Student: Suppose monoclinic zirconia has the lower bulk free energy at 300 K. How can making the crystal small reverse that? The atoms are the same.

Lecturer: Their neighbours are not. A bulk cost grows with the volume, and a saving at the surface grows with the area. We can count both in a two-state model of a pure ZrO₂ crystallite. Take a cube of n × n × n cells, each of edge a and holding one formula unit. There are N = n³ cells, and the edge is L = na. The whole cube is either monoclinic, m, or tetragonal, t. Both phases have the same cell volume, N is fixed, and there is no strain energy. The pressure is zero, so the Gibbs and Helmholtz free energies coincide.

Student: Cubic cells for a monoclinic crystal? What distinguishes the phases?

Lecturer: The cells count volume and neighbours, and the phase enters through three parameters. In phase i, which is m or t, each cell has an energy uᵢ. Each pair of cells sharing a face has a bond of energy −Jᵢ, with Jᵢ > 0. Each cell also carries one classical harmonic mode of angular frequency ωᵢ. Any other modes are taken to be the same in both phases, so they cancel. No parameter depends on temperature or on the position of the cell.

Student: Edges and corners will spoil any clean split into volume and area.

Lecturer: Count the bonds. Along each of the three axes run n² rows, with n − 1 bonds in each row. The static energy is

Eᵢ = n³uᵢ − 3n²(n − 1)Jᵢ = n³(uᵢ − 3Jᵢ) + 3n²Jᵢ.

The last term is Jᵢ/2 for each of the 6n² exposed cell faces. An edge cell exposes two faces and a corner cell three, so they are already included. The split is exact for every n, and the surface energy per area is γᵢ = Jᵢ/(2a²).

Student: That is an energy. Where does temperature come in?

Lecturer: Through the modes. With mass μ, coordinate x, momentum p and Boltzmann's constant k, one mode has the partition function

zᵢ = ∫∫ exp[−(p²/(2μ) + μωᵢ²x²/2)/(kT)] dx dp/(2πħ) = kT/(ħωᵢ),

and Gᵢ = Eᵢ − NkT ln zᵢ. Define

ε = (u_t − 3J_t) − (u_m − 3J_m), ΔJ = J_m − J_t, r = ω_m/ω_t.

Subtracting the two free energies gives

ΔG = G_t − G_m = n³(ε − kT ln r) − 3n²ΔJ. (1)

I assume ε > 0, ΔJ > 0 and r > 1. The tetragonal phase then costs energy in the bulk, but has the cheaper surface and the softer mode.

Student: So you have put the answer into the signs.

Lecturer: The reversal needs a positive bracket in (1) and ΔJ > 0. With ε > 0 and r > 1, the bracket is positive below the bulk transition temperature T_b = ε/(k ln r). In that range, ΔJ ≤ 0 would leave the monoclinic state lower at every size. With ΔJ > 0, ΔG is negative for n below

n_c = 3ΔJ/(ε − kT ln r). (2)

Student: The general formula has a 6 and surface energies. Yours has a 3 and bonds.

Lecturer: Translate it. The bulk term of (1), divided by the volume n³a³, is

Δg = g_t − g_m = (ε − kT ln r)/a³ = Δh(1 − T/T_b),

where Δh = Δg − T ∂Δg/∂T = ε/a³ is the enthalpy difference per volume. The surface difference is Δγ = γ_m − γ_t = ΔJ/(2a²). I take the two differences in opposite orders so that both are positive below T_b. Multiplying (2) by a gives

L_c = 6Δγ/Δg.

Now drop the lattice. Let two particles have the same volume V and area A, and let each have the free energy gᵢV + γᵢA. Then ΔG = VΔg − AΔγ, and the tetragonal one is lower when V/A < Δγ/Δg. For a sphere of diameter d, V/A = (πd³/6)/(πd²) = d/6. The tetragonal sphere is therefore stable below

d_c = 6(γ_m − γ_t)/(g_t − g_m). (3)

A cube has V/A = L/6, so the model reproduces (3) with its edge in place of the diameter.

Student: Then shape doesn't matter? If I carve a ball out of your lattice, I get steps everywhere.

Lecturer: Shape enters twice. First, at equal Δγ the critical sphere has π/6 of the volume of the critical cube. Second, γ in (3) is the average over the particle's surface. For d ≫ a, your ball is crossed by πd²/(4a²) rows along each axis, and every row has two exposed ends. That makes 3πd²/(2a²) exposed faces, each costing Jᵢ/2, on a sphere of area πd². Its mean surface energy is 3/2 of the cube-face value. Equation (3) holds in that limit with this larger Δγ.

Student: And if I hold the size fixed and change the temperature?

Lecturer: Put Δg = Δh(1 − T/T_b) into (3) and solve for T:

T(d) = T_b[1 − 6(γ_m − γ_t)/(Δh d)]. (4)

The tetragonal state is lower above T(d), because ΔG falls as T rises. Setting (1) to zero gives the cube's version directly, T(L) = T_b[1 − 3ΔJ/(εn)], which is (4) with L in place of d. Equation (3) uses Δg and Δγ at a single temperature. Equation (4) also needs Δg linear in T and Δγ constant. The model has both properties, because its modes are classical and are the same at the surface as inside.

Student: But (4) goes negative for small d.

Lecturer: It reaches zero at d₀ = 6Δγ/Δh, or n₀ = 3ΔJ/ε for the cube. Below that size the surface saving exceeds the whole bulk energy cost. The tetragonal state is then lower at every temperature, and there is no transition.

Student: Give me numbers.

Lecturer: Assume a = 0.33 nm, ε = 60 meV, ΔJ = 0.3 eV and r = 1.6. These are model parameters, so the results belong to the model and are not measured properties of ZrO₂. They give Δh = 2.67 × 10⁸ J/m³, Δγ = 0.221 J/m² and T_b = 1481 K.

At 300 K, Δg = 2.13 × 10⁸ J/m³ and n_c = 18.8. The critical edge is 6.21 nm, and a sphere with the same Δγ has that critical diameter. The transition disappears below 4.95 nm. For four cubes, with ΔG evaluated at 300 K:

n = 18: L = 5.94 nm, ΔG = −12.5 eV, T(L) = 247 K

n = 19: L = 6.27 nm, ΔG = 3.30 eV, T(L) = 312 K

n = 30: L = 9.90 nm, ΔG = 482 eV, T(L) = 741 K

n = 60: L = 19.8 nm, ΔG = 7100 eV, T(L) = 1111 K

The first is the largest cube that is tetragonal at 300 K. One more cell along each edge lifts the transition above that temperature.

The transition temperature rises from zero at L = 4.95 nm, crosses 300 K at the critical edge of 6.21 nm, and approaches T_b = 1481 K for large cubes. The curve is (4) with L in place of d and our assumed a, ε, ΔJ and r held fixed; the tetragonal state is lower above it and the monoclinic state below it. For the smallest cubes, where the curve is drawn at zero, there is no transition.

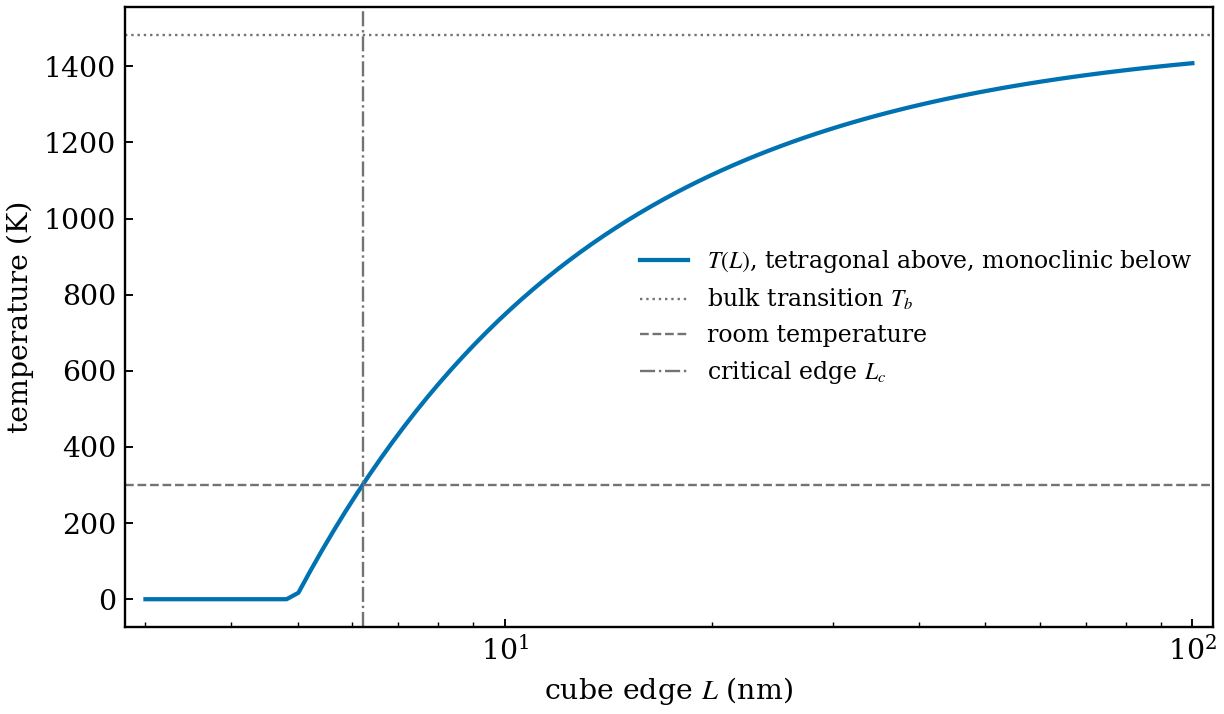

Student: A finite system can't have a sharp transition, though. Both states have some probability.

Lecturer: They do, and we can compute the rounding. In equilibrium the tetragonal probability is P_t = 1/[1 + exp(ΔG/(kT))], so the critical size marks P_t = 1/2. Equation (1) can be rewritten as ΔG = Nk(ln r)[T(L) − T]. The slope of P_t at T(L) is therefore N ln r/[4T(L)], and I define the width as its inverse:

δT = 4T(L)/(N ln r).

For n = 19 the width is 0.387 K. At 300 K, the logarithm of the odds, ln[P_t/(1 − P_t)] = −ΔG/(kT), is 485 for n = 18 and −128 for n = 19. Because all N cells switch together, that single step in size takes the equilibrium crystallite from almost certainly tetragonal to almost certainly monoclinic.